\section*{Appendix: Plenum maldistribution of a centre-fed showerhead}

\subsection*{Premises and conventions}

A showerhead plenum is the gap of height $b$ between a solid top plate and a perforated faceplate. Gas enters at the centre through the cylinder $r=r_0$, flows radially outward, and leaves through holes that occupy the annulus $r_0\le r\le R$. The faceplate is blank for $r<r_0$. There are $n$ holes per unit area, each a round channel of diameter $d$ and length $L$. The coordinate $z$ points from the faceplate ($z=0$) to the top plate ($z=b$). The derivation rests on these premises.

\begin{enumerate}
\item The gas is Newtonian with constant density and constant viscosity $\mu$. The flow is steady, laminar and axisymmetric. Inertia and gravity are left out of the momentum balance.
\item The gas does not slip along the plates or the hole walls.
\item The holes are represented by a continuous downward efflux velocity $v=nq$, where $q$ is the volume flow through one hole. Flow in a hole is fully developed over the whole length $L$, without entrance or exit losses.
\item The chamber pressure $p_{\mathrm c}$ below the faceplate is uniform.
\item The rim $r=R$ is closed, which is imposed as zero radial velocity there. The gas enters at $r_0$ with the radial velocity profile found below. Adjustment layers at the two ends are left out.
\end{enumerate}

The aim is to compare the pressure drop along the plenum, $\Delta p_{\mathrm p}=p(r_0)-p(R)$, with the pressure drop $\Delta p_{\mathrm h}$ across a hole, and to connect their ratio with the spread in hole flow.

\subsection*{Pressure drop across a hole}

In a round channel the axial force balance gives a parabolic velocity. With $s$ the distance from the hole axis, the volume flow is
\begin{equation}
q=\int_0^{d/2}\frac{\Delta p_{\mathrm h}}{4\mu L}\left(\frac{d^2}{4}-s^2\right)2\pi s\,ds
=\frac{\pi d^4}{128\,\mu L}\,\Delta p_{\mathrm h}.
\label{eq:hole}
\end{equation}
Substituting $q=v/n$ and solving for the pressure drop yields
\begin{equation}
\Delta p_{\mathrm h}=\frac{128\,\mu L v}{\pi n d^4}.
\label{eq:dph}
\end{equation}

\subsection*{Pressure drop along the plenum at uniform efflux}

Take $v$ first as uniform. The gas that passes radius $r$ must leave through the holes farther out, so the radial volume flow is
\begin{equation}
Q(r)=\pi v\,(R^2-r^2).
\label{eq:Q}
\end{equation}
This suggests a radial velocity $u$ of the form
\begin{equation}
u(r,z)=f(z)\,\frac{R^2-r^2}{r},
\label{eq:u}
\end{equation}
which vanishes at the rim. Let $w$ be the velocity along $z$. Since $r^{-1}\partial(ru)/\partial r=-2f$, continuity requires
\begin{equation}
\frac{\partial w}{\partial z}=2f(z).
\label{eq:cont}
\end{equation}
At the faceplate $w=-v$ for every $r$, so $w$ depends on $z$ alone. At the top plate $w=0$. Integrating (\ref{eq:cont}) across the gap therefore gives
\begin{equation}
\int_0^b f\,dz=\frac{v}{2},
\label{eq:norm}
\end{equation}
and $2\pi r\int_0^b u\,dz$ reproduces (\ref{eq:Q}).

The radial momentum balance without inertia is
\begin{equation}
\frac{\partial p}{\partial r}
=\mu\left[\frac{\partial}{\partial r}\left(\frac1r\frac{\partial (ru)}{\partial r}\right)+\frac{\partial^2u}{\partial z^2}\right]
=\mu f''(z)\,\frac{R^2-r^2}{r}.
\label{eq:rmom}
\end{equation}
The first term in the bracket vanishes because $r^{-1}\partial(ru)/\partial r=-2f(z)$ does not depend on $r$. The axial balance is
\begin{equation}
\frac{\partial p}{\partial z}=\mu\frac{d^2w}{dz^2}=2\mu f'(z),
\qquad\mbox{so}\qquad p=2\mu f(z)+g(r).
\label{eq:zmom}
\end{equation}
Thus $\partial p/\partial r=g'(r)$ is independent of $z$, and (\ref{eq:rmom}) forces $f''$ to be constant. No slip requires $f(0)=f(b)=0$, so $f$ is proportional to $z(b-z)$. Because $\int_0^b z(b-z)\,dz=b^3/6$, condition (\ref{eq:norm}) fixes
\begin{equation}
f(z)=\frac{3v}{b^3}\,z(b-z),\qquad f''=-\frac{6v}{b^3}.
\label{eq:f}
\end{equation}
At the faceplate $f=0$, so the pressure at the hole mouths is $g(r)$. From here on $p(r)$ denotes this pressure. Equation (\ref{eq:rmom}) becomes
\begin{equation}
\frac{dp}{dr}=-\frac{6\mu v}{b^3}\left(\frac{R^2}{r}-r\right).
\label{eq:dpdr}
\end{equation}
Integration from $r_0$ to $R$ gives
\begin{equation}
\Delta p_{\mathrm p}=\frac{6\mu v}{b^3}\,B,\qquad
B=R^2\ln\frac{R}{r_0}-\frac{R^2-r_0^2}{2}.
\label{eq:dpp}
\end{equation}
The integrand $R^2/r-r$ is positive for $r<R$, hence $B>0$ and the pressure falls outward.

\subsection*{The maldistribution ratio}

Dividing (\ref{eq:dpp}) by (\ref{eq:dph}) cancels both $\mu$ and $v$:
\begin{equation}
S\equiv\frac{\Delta p_{\mathrm p}}{\Delta p_{\mathrm h}}
=\frac{3\pi n d^4}{64\,L b^3}
\left[R^2\ln\frac{R}{r_0}-\frac{R^2-r_0^2}{2}\right].
\label{eq:S}
\end{equation}
Under the stated premises the ratio depends on geometry alone. With the other dimensions fixed, doubling the plenum height divides $S$ by 8, and doubling the hole diameter multiplies it by 16.

\subsection*{From the pressure ratio to the spread in hole flow}

A pressure that varies along the plenum drives unequal hole flows, so the uniform efflux used above must now be released. One further premise is needed: the local relation between radial flow and pressure gradient that follows from (\ref{eq:Q}) and (\ref{eq:dpdr}),
\begin{equation}
Q(r)=-\frac{\pi r b^3}{6\mu}\,\frac{dp}{dr},
\label{eq:local}
\end{equation}
is kept when the efflux varies with $r$. Let $P(r)=p(r)-p_{\mathrm c}$ be the local pressure drop across a hole. By (\ref{eq:hole}), $q(r)=\pi d^4P(r)/(128\mu L)$. Conservation of volume in a ring of width $dr$ reads $dQ/dr=-2\pi r n q$. Inserting both flow laws gives
\begin{equation}
\frac{d}{dr}\left(r\frac{dP}{dr}\right)=k^2rP,\qquad
k^2=\frac{3\pi n d^4}{32\,L b^3},
\label{eq:ode}
\end{equation}
with $P'(R)=0$ at the closed rim. Comparison with (\ref{eq:S}) shows that $S=k^2B/2$.

Integrating (\ref{eq:ode}) from $r$ to $R$ yields
\begin{equation}
-\frac{dP}{dr}=\frac{k^2}{r}\int_r^R P(s)\,s\,ds.
\label{eq:grad}
\end{equation}
The value $P(R)$ cannot be zero, since together with $P'(R)=0$ this would make $P$ vanish everywhere. For $P(R)>0$, equation (\ref{eq:grad}) makes $P$ rise on the way inward, so it remains positive. For $P(R)<0$ the same argument applied to $-P$ would give inflow through every hole, contrary to the feed. Hence $P$ is positive and decreases from $r_0$ to $R$.

A second integration gives
\begin{equation}
P(r_0)-P(R)=k^2\int_{r_0}^{R}\frac{dr}{r}\int_r^R P(s)\,s\,ds.
\label{eq:double}
\end{equation}
If $P(s)$ is replaced by 1, the double integral equals $\int_{r_0}^R(R^2-r^2)/(2r)\,dr=B/2$. Since $P(R)\le P(s)\le P(r_0)$, it follows that
\begin{equation}
S\,P(R)\le P(r_0)-P(R)\le S\,P(r_0).
\label{eq:bracket}
\end{equation}

Define the fractional spread in hole flow as the difference between the innermost and outermost holes divided by the area mean over the annulus, marked by a bar:
\begin{equation}
\sigma=\frac{q(r_0)-q(R)}{\bar q}=\frac{P(r_0)-P(R)}{\bar P}.
\label{eq:sigma}
\end{equation}
The second form holds because $q$ is proportional to $P$. For $S<1$, the right-hand inequality in (\ref{eq:bracket}) gives $P(R)/P(r_0)\ge 1-S$. The mean $\bar P$ lies between $P(R)$ and $P(r_0)$, so
\begin{equation}
\frac{P(R)}{\bar P}\ge 1-S,\qquad \frac{P(r_0)}{\bar P}\le\frac{1}{1-S}.
\end{equation}
Dividing (\ref{eq:bracket}) by $\bar P$ and using these two inequalities produces
\begin{equation}
S(1-S)\le\sigma\le\frac{S}{1-S}.
\label{eq:bounds}
\end{equation}
Therefore $\sigma/S\to1$ as $S\to0$. This is the sense in which a small pressure-drop ratio estimates the fractional spread in hole flow.

\subsection*{Closed form of the spread}

The solutions of (\ref{eq:ode}) are combinations of the modified Bessel functions $I_0(kr)$ and $K_0(kr)$. With $I_0'=I_1$ and $K_0'=-K_1$, the rim condition selects one combination. The identity $I_0(x)K_1(x)+K_0(x)I_1(x)=1/x$ sets its scale:
\begin{equation}
\frac{P(r)}{P(R)}=kR\left[I_0(kr)K_1(kR)+K_0(kr)I_1(kR)\right].
\label{eq:bessel}
\end{equation}
Integrating (\ref{eq:ode}) over the annulus gives $\int_{r_0}^R P\,r\,dr=-r_0P'(r_0)/k^2$, and hence
\begin{equation}
\frac{\bar P}{P(R)}=\frac{2r_0R}{R^2-r_0^2}
\left[K_1(kr_0)I_1(kR)-I_1(kr_0)K_1(kR)\right].
\label{eq:mean}
\end{equation}
Equations (\ref{eq:sigma}), (\ref{eq:bessel}) and (\ref{eq:mean}) determine $\sigma$ without an expansion in $S$.

\subsection*{Numerical illustration}

Consider a model showerhead for a wafer of diameter 200 mm, with holes of diameter $d=1$ mm. The perforated area is taken to end at the wafer edge, so $R=100$ mm. The remaining dimensions are assumed: hole density $n=1$ cm$^{-2}$, hole length $L=10$ mm, plenum height $b=4$ mm and feed radius $r_0=10$ mm. The annulus then contains 311 holes.

The two factors of (\ref{eq:S}) are
\begin{equation}
\frac{3\pi n d^4}{64Lb^3}=2.30\ \mathrm{m^{-2}},\qquad
B=181\ \mathrm{cm^2},
\end{equation}
and their product is
\begin{equation}
S=0.0416.
\end{equation}
The bounds (\ref{eq:bounds}) place the spread between 0.0399 and 0.0434. The closed form, evaluated at $kR=0.215$, gives $\sigma=0.0415$. In this model the innermost holes thus pass more gas than the outermost ones by a fraction 0.0415 of the mean hole flow, for any viscosity and total flow that satisfy the premises.

The spread in hole flow falls steeply as the plenum is made higher, and the two bounds close in on the closed form. The figure shows $\sigma$ and the bounds (\ref{eq:bounds}) against the plenum height $b$, with $d=1$ mm, $n=1$ cm$^{-2}$, $L=10$ mm, $r_0=10$ mm and $R=100$ mm held fixed.

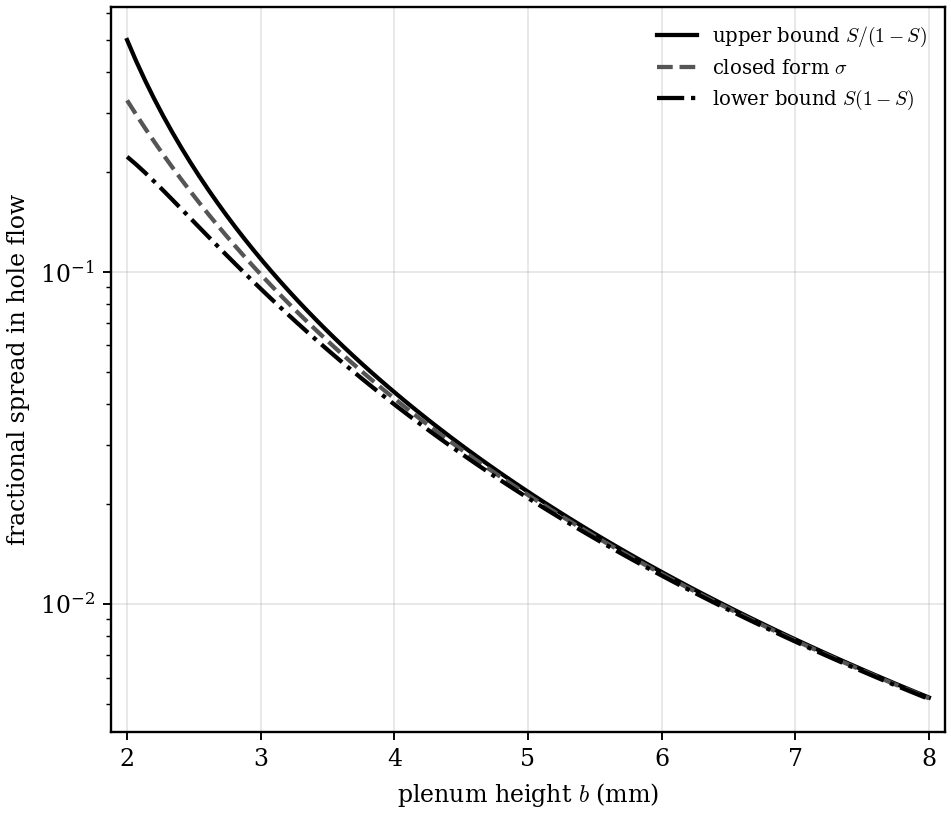

